# Trapping at constant current and at constant voltage

## Problem

A model capacitor has an Al₂O₃ film between two metal electrodes. Electrons enter at the cathode, and some are trapped in the film. Two identical, initially charge-free capacitors are stressed for the same time: one at constant current, the other at constant voltage. Both start at the same film voltage and the same injected current density.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| film thickness | $d$ | 20 nm | given |
| initial film voltage | $V_0$ | 12 V | given |
| initial injected current density | $J_0$ | 10⁻⁶ A/cm² | given |
| stress time | $t$ | 20 s | given |
| trapping probability per injected electron | $P$ | 0.1 | assumed |
| distance of trapped charge from cathode | $x$ | 10 nm | assumed |
| relative permittivity | $\varepsilon_r$ | 9 | assumed |
| field scale of injection | $F_s$ | 2 × 10⁵ V/cm | assumed |

Find

1. the trapped densities $N_{CC}$ (constant current) and $N_{CV}$ (constant voltage);
2. the voltage rise in the first capacitor and the current ratio $J/J_0$ in the second;
3. the time $t'$ after which the constant-voltage capacitor holds the density $N_{CC}$.

**Premises and conventions.**

- $q>0$ is the elementary charge, and $N$ counts trapped electrons per area.
- $J$ is the magnitude of the current density injected at the cathode.
- $F$ is the field magnitude at the cathode, with $F_0=V_0/d$ at the start.
- Injection follows $J=J_0\exp[(F-F_0)/F_s]$.
- $P$ and $x$ stay fixed, and no trapped electron is released.

## Solution

### Field and current

The trapped electrons form a sheet at $x$. By Gauss's law the field magnitude is $F$ between cathode and sheet, and $F+qN/\varepsilon$ between sheet and anode, with $\varepsilon=\varepsilon_r\varepsilon_0$. The film voltage is the sum of both parts:

$$V=Fx+\left(F+\frac{qN}{\varepsilon}\right)(d-x)=Fd+\frac{qN(d-x)}{\varepsilon}.$$

*Constant current.* $J=J_0$ requires $F=F_0$, so the voltage must rise by

$$\Delta V=\frac{qN_{CC}(d-x)}{\varepsilon}.$$

*Constant voltage.* $V=V_0$ requires $F=F_0-qN(1-x/d)/\varepsilon$. The injection law then gives

$$J=J_0e^{-kN},\qquad k=\frac{q(1-x/d)}{\varepsilon F_s}.$$

### Trapped density

Each injected electron is trapped with probability $P$:

$$\frac{dN}{dt}=\frac{PJ}{q}.$$

At constant current, integration from $N=0$ gives

$$N_{CC}=\frac{PJ_0t}{q}.$$

At constant voltage, insert $J=J_0e^{-kN}$ and separate the variables:

$$\int_0^{N_{CV}}e^{kN}\,dN=\frac{PJ_0}{q}\int_0^t dt_1
\quad\Rightarrow\quad
\frac{e^{kN_{CV}}-1}{k}=N_{CC}.$$

Hence

$$\boxed{N_{CV}=\frac1k\ln\left(1+kN_{CC}\right)}$$

Putting this into $J=J_0e^{-kN}$ gives the current at the end of the stress:

$$\frac{J}{J_0}=\frac{1}{1+kN_{CC}}.$$

### 1. Densities

Permittivity: $\varepsilon=\varepsilon_r\varepsilon_0$ = 7.97 × 10⁻¹³ C/(V cm).

Current-reduction coefficient:

$k$ = (1.60 × 10⁻¹⁹ C × 0.500) / (7.97 × 10⁻¹³ C/(V cm) × 2 × 10⁵ V/cm) = 5.03 × 10⁻¹³ cm².

Constant current, with 1 A = 1 C/s:

$N_{CC}$ = (0.1 × 10⁻⁶ A/cm² × 20 s) / (1.60 × 10⁻¹⁹ C) = **1.25 × 10¹³ cm⁻²**.

The product $kN_{CC}$ = 6.27 has no unit. Constant voltage:

$N_{CV}$ = ln(1 + 6.27) / (5.03 × 10⁻¹³ cm²) = **3.95 × 10¹² cm⁻²**.

The ratio is $N_{CV}/N_{CC}$ = 0.316. The constant-voltage capacitor traps less because its own trapped charge reduces the injection.

### 2. Voltage rise and current ratio

$\Delta V$ = (1.60 × 10⁻¹⁹ C × 1.25 × 10¹³ cm⁻² × 1.00 × 10⁻⁶ cm) / (7.97 × 10⁻¹³ C/(V cm)) = **2.51 V**.

The film voltage at constant current therefore ends at 14.5 V.

At constant voltage, $J/J_0$ = 1/(1 + 6.27) = **0.137**.

### 3. Time to equal density

Set the constant-voltage density equal to $N_{CC}$ at time $t'$. The separated equation gives

$$\frac{e^{kN_{CC}}-1}{k}=\frac{PJ_0t'}{q}
\quad\Rightarrow\quad
t'=t\,\frac{e^{kN_{CC}}-1}{kN_{CC}}.$$

$t'$ = 20 s × (exp(6.27) − 1)/6.27 = **1690 s**.

The two capacitors need almost the same time to reach a small trapped density, but at higher densities the constant-voltage capacitor falls far behind, and it reaches $N_{CC}$ only after 1690 s instead of 20 s. The curves give the time needed to trap a density $N$, with $J_0$ = 10⁻⁶ A/cm², $P$ = 0.1, $x$ = 10 nm and the other parameters of the table held fixed. The horizontal line at the stress time $t$ meets them at $N_{CV}$ and $N_{CC}$.

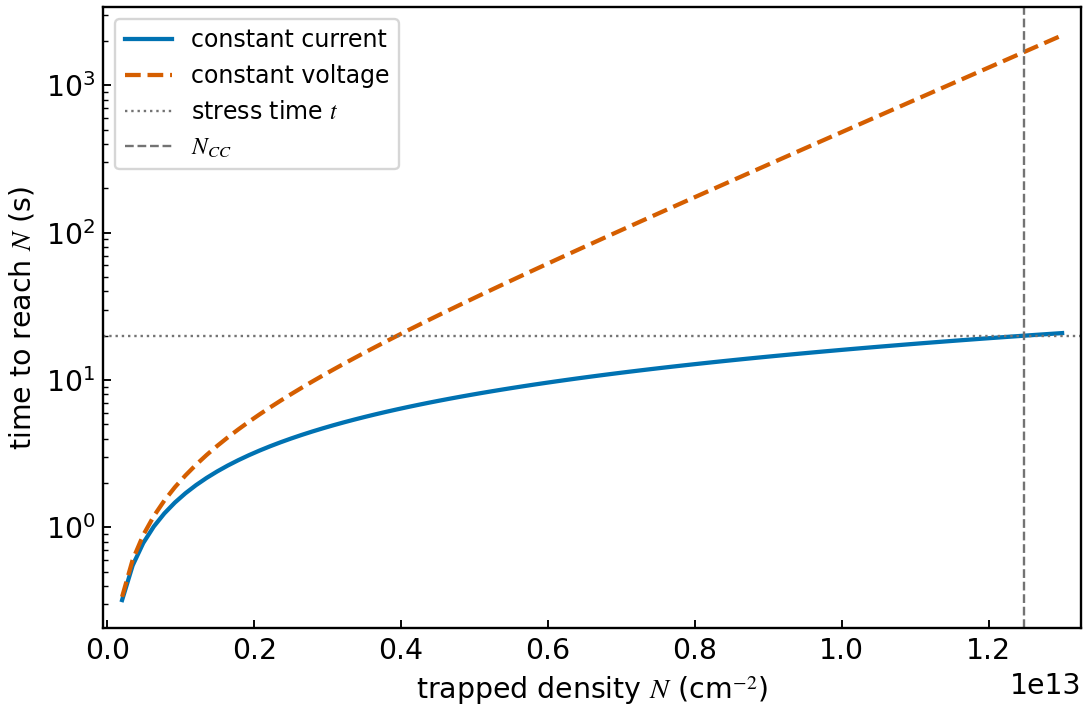

### Conversion from the voltage rise

The definitions of $k$ and $\Delta V$ give $kN_{CC}=\Delta V/(F_sd)$. Thus

$$\frac{N_{CV}}{N_{CC}}=\frac{F_sd}{\Delta V}\ln\left(1+\frac{\Delta V}{F_sd}\right).$$

Here $F_sd$ = 0.400 V and $\Delta V$ = 2.51 V, which return the ratio 0.316. In this form the conversion needs neither $x$ nor $\varepsilon$ separately. For $\Delta V/(F_sd)\to0$ the ratio tends to 1, and the two stresses trap equal densities.